# Appendix: Response of the slowing-down distance in a model polymer resist

## Question

An electron starts at $E_0=$ 5 eV in a polymer resist at $T=$ 300 K and cools by exciting vibrations. It is followed down to an assumed end energy $E_1=$ 0.5 eV. The resist is a model that takes the place of poly(methyl methacrylate), PMMA, so the distances found below belong to the model.

Let $R$ be the root-mean-square distance between the point where the electron has energy $E_0$ and the point where it reaches $E_1$. In which direction, and by how much, does $R$ respond to each of these changes, made one at a time?

1. The initial energy is lowered to 4 eV.
2. The elastic transport length is halved.
3. The length for emission of a vibrational quantum is halved.
4. The temperature is raised to 400 K.
5. The vibrational quantum is lowered from an assumed 0.1 eV to an assumed 0.08 eV, with the emission length held fixed.
6. The resist is compressed so that every collision probability per path length grows by the factor 1.1.

## The distance covered while slowing

The resist is homogeneous and unbounded, without electric field or traps. Collisions are independent, and each deflects the electron symmetrically about its direction of motion. In the continuous-slowing-down approximation the energy is a definite function of the path length $s$:

$$\frac{dE}{ds}=-S(E),\qquad S>0 .$$

Let $\mathbf u(s)$ be the unit vector of motion. A collision with deflection angle $\theta$ multiplies the mean direction by $\langle\cos\theta\rangle$. If collisions occur with probability $\mu$ per path length, their number in a short path $\Delta s$ is Poisson distributed, and the mean direction shrinks by

$$\sum_{k=0}^{\infty}e^{-\mu\Delta s}\frac{(\mu\Delta s)^k}{k!}\langle\cos\theta\rangle^k
=e^{-\mu\Delta s\,(1-\langle\cos\theta\rangle)} .$$

The transport mean free path is therefore defined by $1/\lambda_{\rm tr}=\mu(1-\langle\cos\theta\rangle)$, summed over all kinds of collision. For $s'<s$,

$$\langle\mathbf u(s)\cdot\mathbf u(s')\rangle=\exp\left[-\int_{s'}^{s}\frac{ds''}{\lambda_{\rm tr}(s'')}\right].$$

The displacement is $\mathbf r=\int_0^L\mathbf u\,ds$, where $L$ is the path length from $E_0$ to $E_1$. Its mean square is

$$\langle r^2\rangle=2\int_0^L ds\int_0^s ds'\,\exp\left[-\int_{s'}^{s}\frac{ds''}{\lambda_{\rm tr}(s'')}\right]. \tag{A1}$$

For constant $\lambda_{\rm tr}$ this gives

$$\langle r^2\rangle=2\lambda_{\rm tr}L-2\lambda_{\rm tr}^2\left(1-e^{-L/\lambda_{\rm tr}}\right),$$

which tends to $2\lambda_{\rm tr}L$ when $L\gg\lambda_{\rm tr}$. For a variable $\lambda_{\rm tr}$, suppose that many transport mean free paths fit into each energy interval over which $\lambda_{\rm tr}$ changes appreciably. The inner integral in (A1) is then $\lambda_{\rm tr}(s)$ to leading order. With $ds=-dE/S$,

$$\boxed{R^2=\langle r^2\rangle=2\int_{E_1}^{E_0}\frac{\lambda_{\rm tr}(E)}{S(E)}\,dE} \tag{A2}$$

This is the mean square in three dimensions. By isotropy, the mean square along one axis is one third of it.

## Model of the resist

One vibrational mode with quantum $w$ has the thermal occupation

$$n=\frac{1}{e^{w/k_BT}-1}.$$

At zero temperature the emission probability per path length is taken as $\kappa(E)=E_r/(\ell_vE)$, so $\ell_v$ is the emission length at the reference energy $E_r$. At temperature $T$, emission has probability $(n+1)\kappa$ per path length and absorption has $n\kappa$. The net energy loss is

$$S=w\left[(n+1)\kappa-n\kappa\right]=\frac{wE_r}{\ell_vE}.$$

The occupation cancels in $S$. It does not cancel in the randomisation of direction, because emission and absorption both deflect the electron. With $g=\langle1-\cos\theta\rangle$ for either process and a constant elastic transport length $\ell_e$,

$$\frac1{\lambda_{\rm tr}}=\frac1{\ell_e}+\frac{g(2n+1)E_r}{\ell_vE},
\qquad
\lambda_{\rm tr}=\frac{\ell_eE}{E+b},
\qquad
b=g(2n+1)E_r\frac{\ell_e}{\ell_v}.$$

Insertion into (A2) gives

$$R^2=\frac{2\ell_e\ell_v}{wE_r}\,J,\qquad J=\int_{E_1}^{E_0}\frac{E^2}{E+b}\,dE .$$

Since $E^2/(E+b)=E-b+b^2/(E+b)$,

$$J=\frac{E_0^2-E_1^2}{2}-b(E_0-E_1)+b^2\ln\frac{E_0+b}{E_1+b}. \tag{A3}$$

The remaining assumed parameters are $\ell_v=$ 1 nm, $\ell_e=$ 1 nm, $g=$ 0.5 and $E_r=$ 5 eV. The reference energy stays fixed when $E_0$ is changed.

## Prediction by reasoning

A prime marks a quantity after the change. Equation (A2) separates two effects: $S$ sets how much path the electron has, and $\lambda_{\rm tr}$ sets how far that path carries it.

**1. Lower initial energy.** The top slice of the integral is removed, so $R$ falls. The integrand of $J$ is $E$ times the rising function $E/(E+b)$, and also $E^2$ times the falling function $1/(E+b)$. A rising weight favours the removed slice, while a falling weight favours the part that remains. Hence

$$\frac{E_0'^3-E_1^3}{E_0^3-E_1^3}<\frac{R'^2}{R^2}<\frac{E_0'^2-E_1^2}{E_0^2-E_1^2}.$$

**2. Shorter elastic transport length.** The energy loss $S$ is unchanged. Halving $\ell_e$ doubles one of the two terms in $1/\lambda_{\rm tr}$, so $\lambda_{\rm tr}$ falls by less than a factor of 2. Therefore $1/\sqrt2<R'/R<1$.

**3. Shorter emission length.** Now $S$ doubles at every energy, which alone would divide $R^2$ by 2. The vibrational term in $1/\lambda_{\rm tr}$ doubles as well, which reduces $R^2$ by a further factor between 1 and 2. Therefore $1/2<R'/R<1/\sqrt2$. Vibrational collisions act twice, through cooling and through deflection, whereas elastic collisions act through deflection alone.

**4. Higher temperature.** The net loss $S$ does not change, because the added emission and the added absorption cancel. Both deflect, so $\lambda_{\rm tr}$ and $R$ fall. If vibrations supplied all the deflection, $\lambda_{\rm tr}$ would scale as $1/(2n+1)$. The elastic term weakens this response, and

$$\sqrt{\frac{2n+1}{2n'+1}}<\frac{R'}{R}<1 .$$

**5. Smaller vibrational quantum.** Two effects compete. Each emission removes less energy, which lengthens the path. The mode is also more strongly occupied, which shortens $\lambda_{\rm tr}$. Since $2n+1=\coth(w/2k_BT)$, the integrand of (A2) at fixed $E$ is proportional to

$$\frac{1}{w\left[A+B\coth(w/2k_BT)\right]},\qquad A,B>0 .$$

With $x=w/2k_BT$,

$$\frac{d}{dx}(x\coth x)=\frac{\sinh x\cosh x-x}{\sinh^2x}>0 ,$$

because $\sinh x>x$ and $\cosh x>1$ for $x>0$. The denominator thus decreases when $w$ is lowered, and the longer path wins: $R$ rises. The shorter $\lambda_{\rm tr}$ keeps the rise below that from $S$ alone, so $1<R'/R<\sqrt{w/w'}$.

**6. Compression.** Let every collision probability per path length grow by the factor $\eta$. Then $\lambda_{\rm tr}$ is divided by $\eta$ and $S$ is multiplied by $\eta$. Equation (A2) gives $R'/R=1/\eta$, whatever the shares of elastic and vibrational collisions.

## Calculation

Before any change, $n=$ 0.0213 and $b=$ 2.61 eV. The path length is

$$L=\int_{E_1}^{E_0}\frac{dE}{S}=\frac{\ell_v(E_0^2-E_1^2)}{2wE_r},$$

which equals 24.8 nm. Equation (A3) gives $R=$ 5.19 nm.

For each change, the altered parameter is inserted into $n$, $b$ and (A3). The bounds in the table are those derived above.

| Change | Lower bound of $R'/R$ | Upper bound of $R'/R$ | $R'$ (nm) | $R'/R$ |
|---|---|---|---|---|
| 1. $E_0$ to 4 eV | 0.715 | 0.798 | 3.94 | 0.759 |
| 2. $\ell_e$ halved | 0.707 | 1 | 4.16 | 0.801 |
| 3. $\ell_v$ halved | 1/2 | 0.707 | 3.07 | 0.591 |
| 4. $T$ to 400 K | 0.966 | 1 | 5.11 | 0.985 |
| 5. $w$ to 0.08 eV | 1 | 1.12 | 5.74 | 1.11 |
| 6. $\eta=$ 1.1 | 0.909 | 0.909 | 4.72 | 0.909 |

Every calculated ratio has the predicted sign and respects its bounds; for compression the two bounds coincide. Among these six changes, halving the emission length alters $R$ most and the rise in temperature alters it least. The temperature response is small for two reasons contained in the model: $S$ is independent of $n$, and $2n+1$ grows by the factor 1.07.

Changes 2 and 3, the halving of $\ell_e$ or $\ell_v$, are extended here to a general factor $f$ between 1/2 and 1, with $E_0=$ 5 eV, $E_1=$ 0.5 eV, $T=$ 300 K, $w=$ 0.1 eV and the other parameters held at their original values. The curve for $\ell_e$ stays above $\sqrt f$, whereas the curve for $\ell_v$ lies between $\sqrt f$ and the line $R'/R=f$ that results when both lengths are shortened together. Shortening the emission length thus reduces $R$ more than shortening the elastic transport length by the same factor, throughout the range shown.

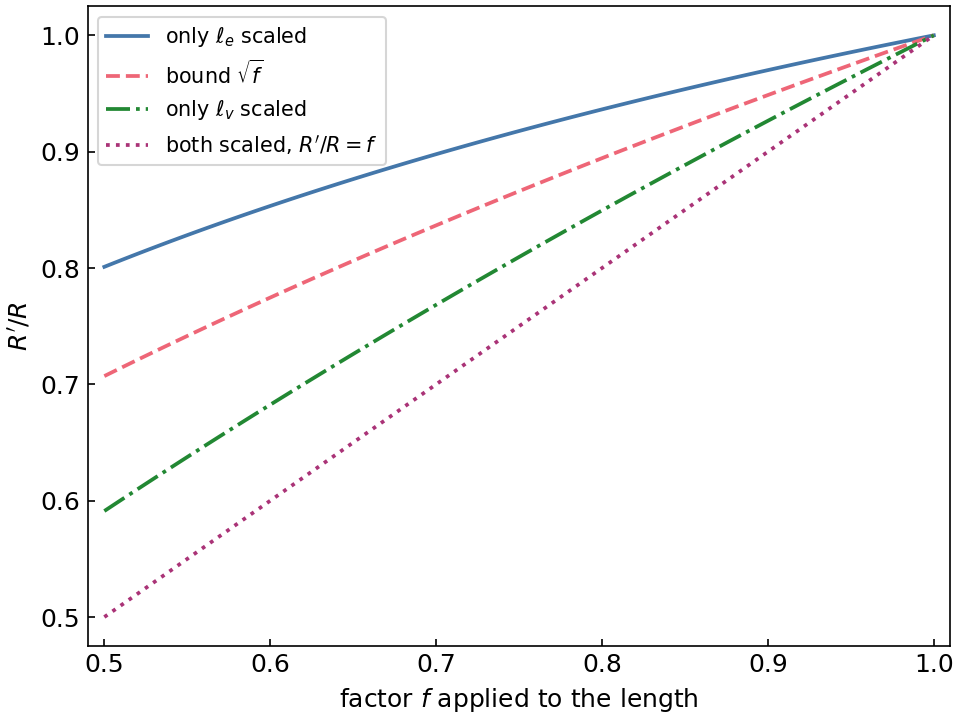

## Check of the diffusion step

Equation (A2) replaced the inner integral of (A1) by the local transport mean free path. The model permits a test of this replacement, because the exponent in (A1) has a closed form. For $E'>E$,

$$\int_E^{E'}\frac{dE''}{\lambda_{\rm tr}S}
=\frac{\ell_v}{\ell_ewE_r}\left[\frac{E'^2-E^2}{2}+b(E'-E)\right].$$

Numerical evaluation of the double integral gives a root-mean-square distance of 5.14 nm before any change, which is 0.90 percent below the diffusion result. With $\ell_v$ halved it gives 3.02 nm, which is 1.4 percent below. The ratio for change 3 becomes 0.588, against 0.591 from (A2). The predicted sign and bounds of this largest response therefore survive when the diffusion step is removed.